\section*{Two weakly coupled tips: range and sign of $R_{12,34}$}

Two STM tips, 3 and 4, touch a graphene ribbon on SiC between its end contacts 1 (left) and 2 (right); tip 3 is nearer to contact 1. Current $I$ enters at 1 and leaves at 2, the tips draw no net current, and $R_{12,34}=(V_3-V_4)/I$. We take linear response at zero temperature, no current through the SiC and no direct tunnelling between the tips. With $T_{ij}$ the transmission from $j$ to $i$, summed over spin-resolved modes, the current entering at $i$ is
\begin{equation}
I_i=\frac{e^2}{h}\sum_{j\neq i}T_{ij}(V_i-V_j).
\end{equation}

\subsection*{General statement}

Let $T_{j1}$ and $T_{j2}$ be of first order in the coupling of tip $j$, with a nonzero sum. Then $T_{34}$ and $T_{43}$ are of second order and drop out of $I_3=I_4=0$:
\begin{equation}
V_j=f_jV_1+(1-f_j)V_2,\qquad f_j=\frac{T_{j1}}{T_{j1}+T_{j2}},\qquad j=3,4.
\end{equation}
To zeroth order $I=(e^2/h)\,T\,(V_1-V_2)$, where $T>0$ is the transmission of the ribbon without tips. Hence
\begin{equation}
R_{12,34}=\frac{h}{e^2T}(f_3-f_4)
=\frac{h}{e^2T}\,\frac{T_{31}T_{42}-T_{32}T_{41}}{(T_{31}+T_{32})(T_{41}+T_{42})}.
\end{equation}
Since $0\le f_j\le1$, we get $-h/(e^2T)\le R_{12,34}\le h/(e^2T)$. The sign is negative when tip 3 has the smaller share of carriers from contact 1, $f_3<f_4$. On a perfect wire direction-blind tips have $f_3=f_4=1/2$, so the resistance is zero.

\subsection*{Smallest model}

Take one spin-resolved mode in each direction and no backscattering, so $T=1$. Tip $j$ absorbs a right mover with probability $a_j$ and a left mover with probability $b_j$, through separate lossless beam splitters. Following each path gives
\begin{equation}
\begin{aligned}
T_{31}&=a_3, & T_{41}&=(1-a_3)a_4, & T_{21}&=(1-a_3)(1-a_4),\\
T_{42}&=b_4, & T_{32}&=(1-b_4)b_3, & T_{12}&=(1-b_3)(1-b_4),\\
T_{13}&=b_3, & T_{23}&=a_3(1-a_4), & T_{43}&=a_3a_4,\\
T_{24}&=a_4, & T_{14}&=b_4(1-b_3), & T_{34}&=b_3b_4.
\end{aligned}
\end{equation}
Reciprocity, $T_{ij}(B)=T_{ji}(-B)$, makes $a_j=b_j$ if time reversal is a symmetry; a direction-selective tip in this model therefore needs it broken.

Solving $I_3=I_4=0$ with all terms kept gives
\begin{equation}
R_{12,34}=\frac{h}{e^2}\,
\frac{a_3b_4-a_4b_3(1-a_3)(1-b_4)}{(a_3+b_3-a_3b_3)(a_4+b_4-a_4b_4)}.
\end{equation}
Scaling all $a_j,b_j$ by $\lambda\to0$ leaves
\begin{equation}
R_{12,34}\to\frac{h}{e^2}\,\frac{a_3b_4-a_4b_3}{(a_3+b_3)(a_4+b_4)},
\end{equation}
which is the general statement at $T=1$.

\subsection*{Numbers}

We assume absorption probabilities $p=0.01$ and $q=0.03$. Resistances are in units of $h/e^2=25.81$~k$\Omega$.

\begin{center}
\begin{tabular}{llcc}
$(a_3,b_3)$ & $(a_4,b_4)$ & full solution & lowest order\\ \hline
$(q,q)$ & $(q,q)$ & $0.0152$ & $0$\\
$(p,q)$ & $(q,p)$ & $-0.496$ & $-0.500$\\
$(q,p)$ & $(p,q)$ & $+0.511$ & $+0.500$\\
$(0,q)$ & $(q,0)$ & $-1$ & $-1$
\end{tabular}
\end{center}

For the blind pair the full solution is $(h/e^2)\,q/(2-q)$, which vanishes with the coupling. Opposite preferences give either sign: exchanging them between the tips turns the second row into the third. In the last row tip 3 sees only contact 2 and tip 4 only contact 1. Thus $V_3=V_2$ and $V_4=V_1$, and the lower bound is reached at any nonzero coupling.

The plot below shows the full solution against the larger absorption probability $s$ of each tip; for the two pairs with opposite preferences the smaller one is $sp/q$ with $p/q=0.333$ held fixed, while the blind pair has $a_j=b_j=s$. Towards $s=0$ the curves approach the lowest-order values $+0.500$, $0$ and $-0.500$. With stronger coupling all three rise, the blind pair most, but the resistance stays negative when tip 3 prefers carriers from contact 2 and tip 4 those from contact 1.

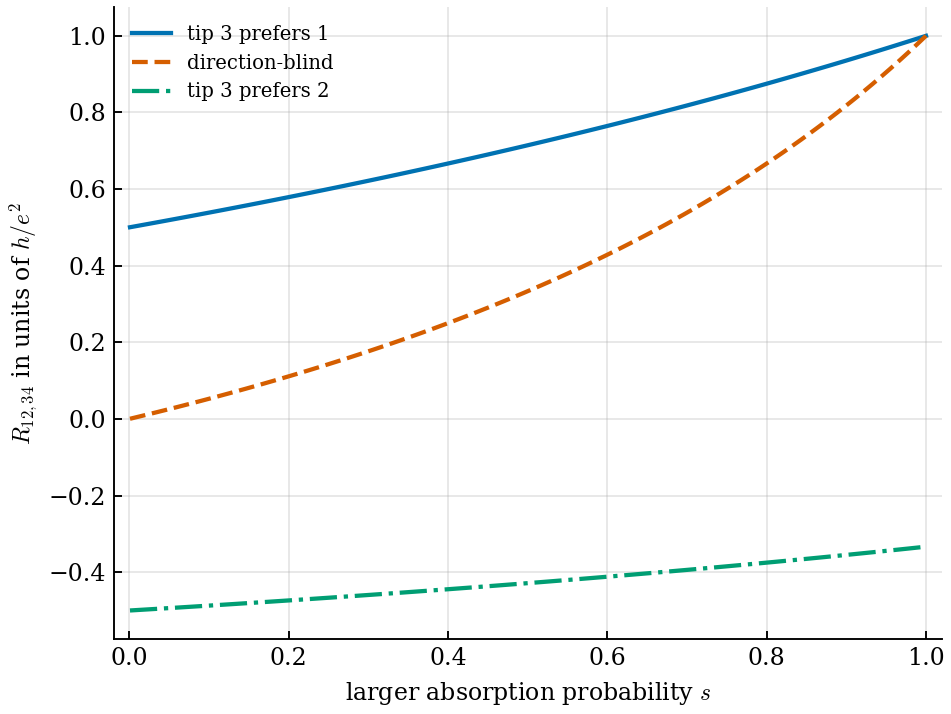

